\section*{Appendix: Ensemble generalisation of an approximate Hxc functional}

\subsection*{Definitions and statement of the result}

Hartree atomic units are used, the nuclei are fixed, and their mutual repulsion is omitted from all energies. The one-electron Hamiltonian is $\hat h=-\frac12\nabla^2+v_{\rm ext}$. The Kohn--Sham (KS) orbitals $\varphi_i$, with energies $\varepsilon_i$, are eigenfunctions of $-\frac12\nabla^2+v_s$, where the local potential $v_s$ is the same for both spins. The index $i$ counts spin orbitals in order of increasing energy. Integrals without a stated variable run over space.

For $N=N_0+w$ electrons, with $N_0$ an integer and $0<w<1$, the KS ensemble contains two determinants built from the same orbitals. The first has weight $1-w$ and holds the lowest $N_0$ spin orbitals. The second has weight $w$ and holds in addition the spin orbital $H=N_0+1$. The levels of spin orbitals $N_0$ and $H$ are taken to be bound and nondegenerate apart from spin. With $p_H=|\varphi_H|^2$, the member densities and the ensemble density are
\begin{equation}
\rho_0=\sum_{i\le N_0}|\varphi_i|^2,\qquad \rho_1=\rho_0+p_H,\qquad n=\rho_0+wp_H .
\label{eq:dens}
\end{equation}
For H$_2$ between one and two electrons, $N_0=1$ and both spin orbitals have the bonding orbital $\varphi$ as their spatial part. With $p=|\varphi|^2$ this gives $\rho_0=p$, $\rho_1=2p$ and $n=(1+w)p$. Below one electron, $N_0=0$, $\rho_0=0$ and $\rho_1=p$.

The approximate Hartree-exchange-correlation (Hxc) functional, called the parent, is a differentiable functional of the total density, $E_{\rm Hxc}[\rho]=U[\rho]+E_{\rm xc}[\rho]$, with potential $v_{\rm Hxc}[\rho]=\delta E_{\rm Hxc}/\delta\rho$. Its Hartree term is
\begin{equation}
U[\rho]=\tfrac12(\rho|\rho),\qquad (f|g)=\iint\frac{f(\mathbf r)g(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .
\end{equation}
In the local density approximation (LDA), $E_{\rm xc}=\int e(\rho)$, where $e(0)=0$ and $e'$ is taken to be continuous for $\rho\ge0$. The ensemble generalisation of the parent is defined by
\begin{equation}
E^{\rm e}_{\rm Hxc}=(1-w)E_{\rm Hxc}[\rho_0]+wE_{\rm Hxc}[\rho_1].
\label{eq:def}
\end{equation}
It is a functional of $n$, because $w=\int n-N_0$ and because, by the Hohenberg--Kohn theorem for noninteracting ensembles, $n$ fixes $v_s$ up to a constant.

The result has four parts. First, with $J_{HH}=(p_H|p_H)$, the Hartree part of Eq.~\eqref{eq:def} is
\begin{equation}
(1-w)U[\rho_0]+wU[\rho_1]=U[n]+\tfrac12w(1-w)J_{HH}.
\label{eq:hartree}
\end{equation}
Second, the potential $v^{\rm e}=\delta E^{\rm e}_{\rm Hxc}/\delta n$ is the sum of a position-dependent part and a constant,
\begin{equation}
v^{\rm e}(\mathbf r)=u_w(\mathbf r)+v_0,\qquad
v_0=E_{\rm Hxc}[\rho_1]-E_{\rm Hxc}[\rho_0]-\langle H|u_w|H\rangle .
\label{eq:v0}
\end{equation}
A constant added to $u_w$ cancels in the sum. It is chosen so that $u_w$ becomes the parent potential at the positive integers: $u_0=v_{\rm Hxc}[\rho_0]$ (for $N_0\ge1$) and $u_1=v_{\rm Hxc}[\rho_1]$.

Third, let $\bar\rho$ be the density at an integer $\bar N\ge1$, let $\varphi_-$ and $\varphi_+$ be the highest occupied and lowest empty spin orbitals there, and put $p_\pm=|\varphi_\pm|^2$. The limits of $v_0$ as $N\to\bar N^\pm$ are
\begin{equation}
v_0^\pm=\pm\bigl(E_{\rm Hxc}[\bar\rho\pm p_\pm]-E_{\rm Hxc}[\bar\rho]\bigr)-\int p_\pm\,v_{\rm Hxc}[\bar\rho],
\label{eq:limits}
\end{equation}
and the potential jumps by the derivative discontinuity $\Delta=v_0^+-v_0^-$,
\begin{equation}
\Delta=E_{\rm Hxc}[\bar\rho+p_+]-2E_{\rm Hxc}[\bar\rho]+E_{\rm Hxc}[\bar\rho-p_-]-\int(p_+-p_-)\,v_{\rm Hxc}[\bar\rho].
\label{eq:jump}
\end{equation}
Fourth, for an LDA parent and Bloch states $\varphi_\pm$, both $v_0^\pm$ and $\Delta$ tend to zero in the bulk limit.

\subsection*{Route I: variation of the density}

\paragraph{Hartree term.}
By Eq.~\eqref{eq:dens}, $\rho_0=n-wp_H$ and $\rho_1=n+(1-w)p_H$. Since $U$ is quadratic,
\begin{align}
U[\rho_0]&=U[n]-w\,(n|p_H)+\tfrac12w^2J_{HH},\\
U[\rho_1]&=U[n]+(1-w)(n|p_H)+\tfrac12(1-w)^2J_{HH}.
\end{align}
In the weighted sum the terms in $(n|p_H)$ cancel. The coefficient of $J_{HH}/2$ is $(1-w)w^2+w(1-w)^2=w(1-w)$, the variance of the occupation of $H$. This proves Eq.~\eqref{eq:hartree}.

\paragraph{Potential.}
The density is parametrised by $v_s$ and $w$, which can be varied independently. First-order perturbation theory gives the response of the member densities, $\delta\rho_k=\chi_k\,\delta v_s$ for $k=0,1$, where $\chi_k$ is the integral operator with kernel
\begin{equation}
\chi_k(\mathbf r,\mathbf r')=\sum_{i\le N_0+k}\;\sum_{j>N_0+k}
\frac{\varphi_i^*(\mathbf r)\varphi_j(\mathbf r)\varphi_j^*(\mathbf r')\varphi_i(\mathbf r')}{\varepsilon_i-\varepsilon_j}+{\rm c.c.}
\end{equation}
The inner sum runs over empty states with the spin of $i$, continuum included, so the nondegeneracy premise keeps the denominators from vanishing. The kernel is symmetric, and by the orthogonality of the orbitals it annihilates constants.

A change of $w$ at fixed $v_s$ leaves the orbitals, and hence $\rho_0$ and $\rho_1$, unchanged. With $\chi=(1-w)\chi_0+w\chi_1$, a general variation is therefore
\begin{equation}
\delta n=\chi\,\delta v_s+p_H\,\delta w .
\label{eq:dn}
\end{equation}
The chain rule applied to Eq.~\eqref{eq:def}, with the symmetry of $\chi_k$, gives
\begin{align}
\delta E^{\rm e}_{\rm Hxc}={}&\int\delta v_s\,\bigl\{(1-w)\chi_0v_{\rm Hxc}[\rho_0]+w\chi_1v_{\rm Hxc}[\rho_1]\bigr\}\nonumber\\
&+\bigl(E_{\rm Hxc}[\rho_1]-E_{\rm Hxc}[\rho_0]\bigr)\,\delta w .
\end{align}
By the definition of a functional derivative, this must equal $\int v^{\rm e}\,\delta n$ for all $\delta v_s$ and $\delta w$. Inserting Eq.~\eqref{eq:dn} and comparing coefficients yields two conditions:
\begin{align}
\chi\,v^{\rm e}&=(1-w)\chi_0v_{\rm Hxc}[\rho_0]+w\chi_1v_{\rm Hxc}[\rho_1],\label{eq:oep}\\
\langle H|v^{\rm e}|H\rangle&=E_{\rm Hxc}[\rho_1]-E_{\rm Hxc}[\rho_0].\label{eq:sum}
\end{align}
We assume that Eq.~\eqref{eq:oep} has a solution and that the null space of $\chi$ consists of the constants. Then $v^{\rm e}=u_w+v_0$, where $u_w$ is any one solution and $v_0$ is a constant that variations at fixed electron number leave undetermined. Equation~\eqref{eq:sum} determines it: since $\varphi_H$ is normalised, $\langle H|u_w|H\rangle+v_0=E_{\rm Hxc}[\rho_1]-E_{\rm Hxc}[\rho_0]$, which is Eq.~\eqref{eq:v0}.

For H$_2$, $\rho_1=2\rho_0$ for every $v_s$, so $\chi_1=2\chi_0$ and $\chi=(1+w)\chi_0$. The response operator then drops out of Eq.~\eqref{eq:oep}, which is solved by
\begin{equation}
u_w=\frac{(1-w)\,v_{\rm Hxc}[p]+2w\,v_{\rm Hxc}[2p]}{1+w}.
\label{eq:uw}
\end{equation}
Below one electron $\chi_0=0$, and the solution is $u_w=v_{\rm Hxc}[p]$.

\paragraph{Jump.}
At $w=0$ with $N_0\ge1$, Eq.~\eqref{eq:oep} reads $\chi_0(v^{\rm e}-v_{\rm Hxc}[\rho_0])=0$, and at $w=1$ it reads $\chi_1(v^{\rm e}-v_{\rm Hxc}[\rho_1])=0$. These admit the end values of $u_w$ stated above. We assume that the orbitals, $u_w$ and $\langle H|u_w|H\rangle$ approach their end values continuously on both sides of the integer $\bar N\ge1$.

As $N\to\bar N^-$, we have $w\to1$, $\varphi_H\to\varphi_-$, $\rho_1\to\bar\rho$ and $\rho_0\to\bar\rho-p_-$. As $N\to\bar N^+$, we have $w\to0$, $\varphi_H\to\varphi_+$, $\rho_0\to\bar\rho$ and $\rho_1\to\bar\rho+p_+$. On both sides $u_w\to v_{\rm Hxc}[\bar\rho]$, so Eq.~\eqref{eq:v0} becomes Eq.~\eqref{eq:limits}. The position-dependent part is continuous through the integer, and at each fixed point $\mathbf r$ the potential jumps by the constant of Eq.~\eqref{eq:jump}.

\paragraph{Bulk limit.}
The energy difference in Eq.~\eqref{eq:limits} is the integral of the parent potential along a straight path in density space, so that
\begin{equation}
v_0^\pm=\int_0^1ds\int p_\pm\bigl(v_{\rm Hxc}[\bar\rho\pm sp_\pm]-v_{\rm Hxc}[\bar\rho]\bigr).
\label{eq:path}
\end{equation}
With $J_\pm=(p_\pm|p_\pm)$, the LDA form is
\begin{equation}
v_0^\pm=\pm\tfrac12J_\pm+\int_0^1ds\int p_\pm\bigl[e'(\bar\rho\pm sp_\pm)-e'(\bar\rho)\bigr].
\end{equation}
A Bloch state with a bounded periodic factor, normalised in a sample of volume $\Omega$, obeys $p_\pm\le P=B/\Omega$ with $B$ independent of $\Omega$. The Coulomb potential that a unit charge of density at most $P$ produces at a point is largest when the charge fills a ball centred on that point. The ball has radius $r_P=(3/4\pi P)^{1/3}$ and central potential $3/(2r_P)$, so $J_\pm\le3/(2r_P)$.

Let all densities on the path lie below a bound independent of $\Omega$. Let $\omega(P)$ be the largest change of $e'$ between two densities in this range that differ by at most $P$. Because $\int p_\pm=1$,
\begin{equation}
|v_0^\pm|\le\frac34\left(\frac{4\pi P}{3}\right)^{1/3}+\omega(P).
\label{eq:bound}
\end{equation}
A continuous function on a closed bounded interval is uniformly continuous, so $\omega(P)\to0$ as $P\to0$. Hence $v_0^\pm\to0$ and $\Delta\to0$ as $\Omega\to\infty$.

\subsection*{Route II: slope of the minimised energy}

\paragraph{Hartree term.}
At fixed orbitals define
\begin{equation}
D(w)=(1-w)U[\rho_0]+wU[\rho_1]-U[\rho_0+wp_H].
\end{equation}
This function vanishes at $w=0$ and at $w=1$. Its first two terms are linear in $w$, and the second derivative of $U[\rho_0+wp_H]$ is $J_{HH}$, so $D''=-J_{HH}$. The unique solution of this boundary-value problem is $D=\frac12w(1-w)J_{HH}$, which is Eq.~\eqref{eq:hartree}. The added term thus cancels the curvature of $U[n]$ at fixed orbitals.

\paragraph{Potential.}
The total energy of the ensemble generated by a trial potential $v_s$ is
\begin{equation}
\mathcal E(w,v_s)=\sum_{i\le N_0}\langle i|\hat h|i\rangle+w\langle H|\hat h|H\rangle+(1-w)E_{\rm Hxc}[\rho_0]+wE_{\rm Hxc}[\rho_1],
\label{eq:total}
\end{equation}
and the ground-state energy is $E(N)=\min_{v_s}\mathcal E(w,v_s)$. We assume that the minimum is attained, that the minimiser is unique up to a constant, and that it depends smoothly on $w$. Since $\mathcal E$ is stationary with respect to $v_s$, the change of the minimiser with $w$ does not contribute to the first derivative. The chemical potential $\mu=dE/dN$ is therefore the explicit derivative of Eq.~\eqref{eq:total},
\begin{equation}
\mu=\langle H|\hat h|H\rangle+E_{\rm Hxc}[\rho_1]-E_{\rm Hxc}[\rho_0],
\label{eq:mu}
\end{equation}
evaluated with the minimising orbitals.

Write the minimising potential as $v_{\rm ext}+u_w$, with any choice of the additive constant. The eigenvalue of $H$ in this potential is
\begin{equation}
\tilde\varepsilon_H=\langle H|\hat h+u_w|H\rangle .
\label{eq:eps}
\end{equation}
The minimising density solves two variational problems under the constraint $\int n=N$. In each, the Lagrange multiplier is the derivative of the minimum with respect to $N$. The first problem is the minimisation of $T_s[n]+\int v_{\rm ext}n+E^{\rm e}_{\rm Hxc}[n]$, where $T_s$ is the noninteracting ensemble kinetic energy. Its Euler equation is
\begin{equation}
\frac{\delta T_s}{\delta n}+v_{\rm ext}+v^{\rm e}=\mu .
\label{eq:euler1}
\end{equation}
The second is the ground-state problem of noninteracting electrons in the potential $v_{\rm ext}+u_w$, held fixed. Its minimum is the sum of the lowest $N_0$ eigenvalues plus $w\tilde\varepsilon_H$, whose slope is $\tilde\varepsilon_H$. Its Euler equation is thus
\begin{equation}
\frac{\delta T_s}{\delta n}+v_{\rm ext}+u_w=\tilde\varepsilon_H .
\label{eq:euler2}
\end{equation}
Subtraction shows that $v^{\rm e}-u_w$ is a constant,
\begin{equation}
v_0=\mu-\tilde\varepsilon_H .
\label{eq:shift}
\end{equation}
When Eqs.~\eqref{eq:mu} and \eqref{eq:eps} are inserted, $\langle H|\hat h|H\rangle$ cancels and Eq.~\eqref{eq:v0} follows. The eigenvalue in the full potential, $\varepsilon_H=\tilde\varepsilon_H+v_0$, equals $dE/dN$.

For H$_2$, Eq.~\eqref{eq:total} reduces to
\begin{equation}
\mathcal E=(1+w)\langle\varphi|\hat h|\varphi\rangle+(1-w)E_{\rm Hxc}[p]+wE_{\rm Hxc}[2p].
\label{eq:h2energy}
\end{equation}
Variation with respect to $\varphi^*$, with the multiplier $(1+w)\tilde\varepsilon_H$ for normalisation, gives
\begin{equation}
\bigl\{(1+w)\hat h+(1-w)v_{\rm Hxc}[p]+2w\,v_{\rm Hxc}[2p]\bigr\}\varphi=(1+w)\tilde\varepsilon_H\,\varphi .
\end{equation}
Division by $1+w$ yields a KS equation with the local potential of Eq.~\eqref{eq:uw}. Replacing $\varphi$ by $|\varphi|$ leaves $p$ unchanged and does not raise the kinetic energy. The minimising orbital can therefore be taken nonnegative, and it is the ground state of that potential. Minimisation over $\varphi$ and over $v_s$ thus agree.

\paragraph{Jump.}
At an integer electron number $\bar N\ge1$, Eq.~\eqref{eq:total} is the KS energy of the parent, whose minimiser is $v_{\rm ext}+v_{\rm Hxc}[\bar\rho]$. This gives the end values of $u_w$. Let $\tilde\varepsilon_\pm=\langle\varphi_\pm|\hat h+v_{\rm Hxc}[\bar\rho]|\varphi_\pm\rangle$ be the frontier eigenvalues of the parent. If the minimising orbitals tend to those of the parent from both sides, Eq.~\eqref{eq:mu} gives the one-sided slopes
\begin{equation}
\mu^\pm=\langle\varphi_\pm|\hat h|\varphi_\pm\rangle\pm\bigl(E_{\rm Hxc}[\bar\rho\pm p_\pm]-E_{\rm Hxc}[\bar\rho]\bigr).
\label{eq:slopes}
\end{equation}
By Eq.~\eqref{eq:shift}, $v_0^\pm=\mu^\pm-\tilde\varepsilon_\pm$, which reproduces Eq.~\eqref{eq:limits}. The kink of $E(N)$ at the integer is
\begin{equation}
\mu^+-\mu^-=\tilde\varepsilon_+-\tilde\varepsilon_-+\Delta ,
\label{eq:gap}
\end{equation}
with $\Delta$ as in Eq.~\eqref{eq:jump}. Thus $\Delta$ is the amount by which the gap defined by the slopes exceeds the KS gap of the parent.

\paragraph{Bulk limit.}
Take a sample of fixed shape made of $M$ unit cells, on which $\bar\rho$ is periodic and $p_\pm=q_\pm/M$. The periodic functions $q_\pm$ are normalised in one cell, and they and $\bar\rho$ are bounded and independent of $M$. In the difference $\mu^\pm-\tilde\varepsilon_\pm$ the terms in $\hat h$ and $(\bar\rho|p_\pm)$ cancel, and each cell contributes equally to the LDA energy:
\begin{equation}
\mu^\pm-\tilde\varepsilon_\pm=\pm\tfrac12(p_\pm|p_\pm)+\int_{\rm cell}\Bigl\{\pm M\bigl[e(\bar\rho\pm q_\pm/M)-e(\bar\rho)\bigr]-q_\pm e'(\bar\rho)\Bigr\}.
\end{equation}
The integrand is a bounded difference quotient minus its limit, so the integral vanishes as $M\to\infty$ by dominated convergence. The Coulomb term is at most $\frac12(\max q_\pm/M)^2$ times the double integral of $1/|\mathbf r-\mathbf r'|$ over the sample. That integral scales as the fifth power of the linear size, that is as $M^{5/3}$, so the Coulomb term is bounded by a constant times $M^{-1/3}$. Hence $\mu^\pm-\tilde\varepsilon_\pm\to0$ and $\Delta\to0$, and the kink in Eq.~\eqref{eq:gap} reduces to the KS gap of the parent.

\subsection*{Evaluation for H$_2$ with LDA exchange}

Let the parent consist of the Hartree term and the spin-unpolarised LDA exchange, $e(\rho)=-C\rho^{4/3}$ with $C=\frac34(3/\pi)^{1/3}$. Define $J=(p|p)$ and $K=C\int p^{4/3}$. For $m$ electrons in the bonding orbital,
\begin{equation}
E_{\rm Hxc}[mp]=\tfrac12m^2J-m^{4/3}K,\qquad
\langle\varphi|v_{\rm Hxc}[mp]|\varphi\rangle=mJ-\tfrac43m^{1/3}K .
\end{equation}
Equations~\eqref{eq:v0} and \eqref{eq:uw} then give, for $1<N<2$,
\begin{equation}
v_0=\frac{1-3w}{2(1+w)}\,J+\left[\frac43\,\frac{1-w+2^{4/3}w}{1+w}-2^{4/3}+1\right]K .
\label{eq:h2v0}
\end{equation}
At $\bar N=1$ the two limits and the jump are
\begin{equation}
v_0^+=\tfrac12J+\bigl(\tfrac73-2^{4/3}\bigr)K,\qquad v_0^-=-\tfrac12J+\tfrac13K,\qquad
\Delta=J-\bigl(2^{4/3}-2\bigr)K .
\label{eq:h2jump}
\end{equation}
Here $\varphi_\pm$ are the two spin orbitals of the same level, so the KS gap is zero and $\Delta$ is the whole kink.

As a model, the orbital is assumed to be a Gaussian centred on the bond midpoint, $\varphi=(2a/\pi)^{3/4}e^{-ar^2}$, at a bond length of $R=1.4$ bohr. Its integrals are
\begin{equation}
\langle\varphi|\hat h|\varphi\rangle=\frac{3a}{2}-\frac4R\,{\rm erf}\Bigl(R\sqrt{a/2}\Bigr),\qquad
J=2\sqrt{\frac a\pi},\qquad K=C\Bigl(\frac34\Bigr)^{3/2}\sqrt{\frac{2a}{\pi}} .
\end{equation}
The exponent $a$ minimises Eq.~\eqref{eq:h2energy} at each $w$. Below one electron the energy is $N(\langle\varphi|\hat h|\varphi\rangle+E_{\rm Hxc}[p])$, so $a$ keeps its value at $N=1$. Stationarity with respect to $a$ suffices for Eq.~\eqref{eq:mu}. With $\tilde\varepsilon_H$ defined by the expectation value in Eq.~\eqref{eq:eps}, the relation $\tilde\varepsilon_H+v_0=dE/dN$ therefore holds in the model. The values, in atomic units, are:
\begin{center}
\begin{tabular}{ccccc}
\hline
$N$ & $a$ & $\tilde\varepsilon_H$ & $v_0$ & $\tilde\varepsilon_H+v_0$\\
\hline
$1^-$ & $0.418$ & $-0.787$ & $-0.282$ & $-1.069$\\
$1^+$ & $0.418$ & $-0.787$ & $0.318$ & $-0.468$\\
$3/2$ & $0.350$ & $-0.410$ & $-0.101$ & $-0.511$\\
$2^-$ & $0.318$ & $-0.242$ & $-0.284$ & $-0.526$\\
\hline
\end{tabular}
\end{center}
The jump at $N=1$ is $\Delta=0.601$ hartree, or $16.3$ eV. The model thus has a nonzero derivative discontinuity although the potential of its LDA parent is continuous in the density.

Since $E(N)$ is a minimum of functions linear in $w$, it is concave between the integers. The difference $E(2)-E(1)=-0.507$ hartree therefore lies between the slopes at $1^+$ and $2^-$. At $N=2^-$ the model eigenvalue differs from this energy difference by $0.264$ hartree without $v_0$ and by $0.019$ hartree with it.

The full eigenvalue $\tilde\varepsilon_H+v_0$ jumps by $\Delta=0.601$ hartree at $N=1$ and then stays close to $E(2)-E(1)$, whereas $\tilde\varepsilon_H$ alone is continuous and rises from $-0.787$ to $-0.242$ hartree between one and two electrons. Both are plotted against $N$ for the Gaussian model at $R=1.4$ bohr, with $a$ interpolated smoothly between the tabulated minimising values and held at its $N=1$ value below one electron.

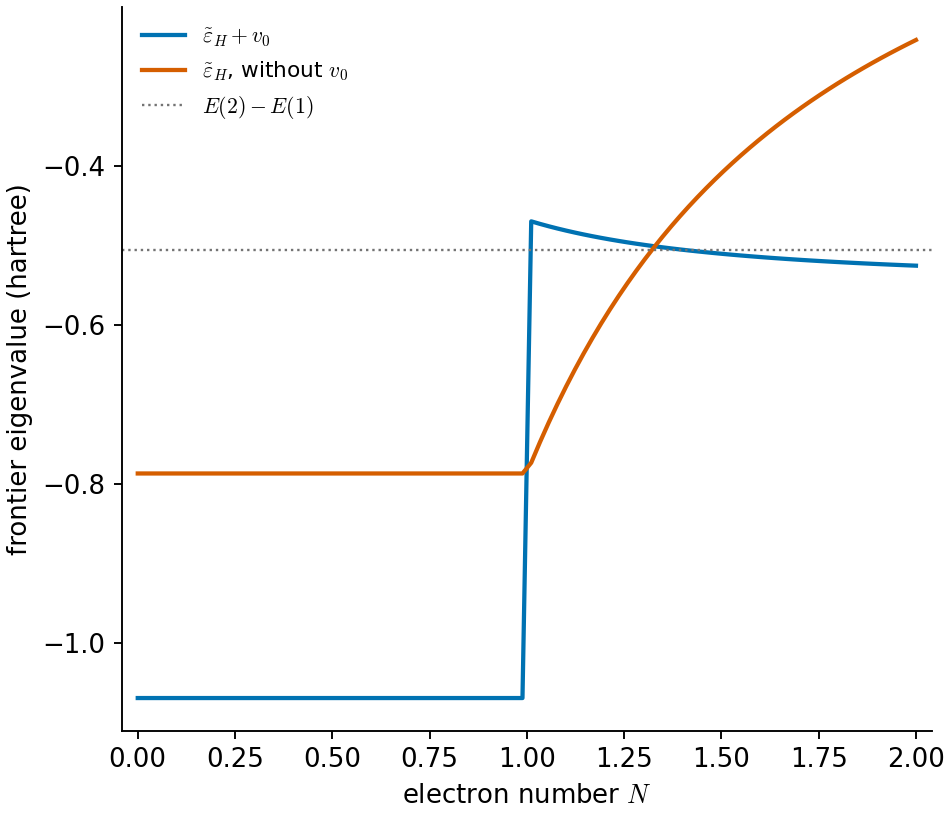

\subsection*{What each route assumes}

\paragraph{Both routes.}
Equation~\eqref{eq:def} is a definition. Its two determinants share the orbitals of one local, spin-independent potential and are filled in order of energy. The frontier levels are bound and nondegenerate apart from spin. The parent is a differentiable functional of the total density, and $E^{\rm e}_{\rm Hxc}$ is differentiable in $n$ for $0<w<1$. Equation~\eqref{eq:hartree} follows from the shared orbitals and the quadratic form of $U$, without further premises. Both bulk limits use the Coulomb interaction in a finite sample and an LDA parent with continuous $e'$.

\paragraph{Route I.}
This route assumes that first-order perturbation theory describes the response of the orbitals, that Eq.~\eqref{eq:oep} is solvable, and that the null space of $\chi$ consists of the constants. It uses no energy minimum, so Eq.~\eqref{eq:v0} holds for any density generated by such a potential, whether self-consistent or not. The jump requires continuity of the orbitals, of $u_w$ and of $\langle H|u_w|H\rangle$ on both sides of the integer $\bar N\ge1$. For H$_2$, Eq.~\eqref{eq:uw} gives the dependence of $u_w$ on $w$ explicitly. The bound in Eq.~\eqref{eq:bound} uses bounded densities and no periodicity. It therefore gives $\Delta\to0$ for any sequence of such systems in which the maxima of $p_\pm$ tend to zero.

\paragraph{Route II.}
This route uses no response function. It assumes a unique minimiser that varies smoothly with $w$ and whose orbitals tend to those of the parent at the integers. It also assumes that $T_s$ is differentiable at the minimising density, so that the same derivative appears in Eqs.~\eqref{eq:euler1} and \eqref{eq:euler2}. Its conclusions hold at self-consistency, where they identify $\varepsilon_H$ with $dE/dN$ and $\Delta$ with the excess of the kink over the KS gap. Equations~\eqref{eq:mu} and \eqref{eq:slopes} rest on stationarity and continuity of the minimiser, and so they also hold within a restricted family of orbitals. The bulk limit assumes a sample of fixed shape with a periodic density and periodic frontier densities that scale as $1/M$.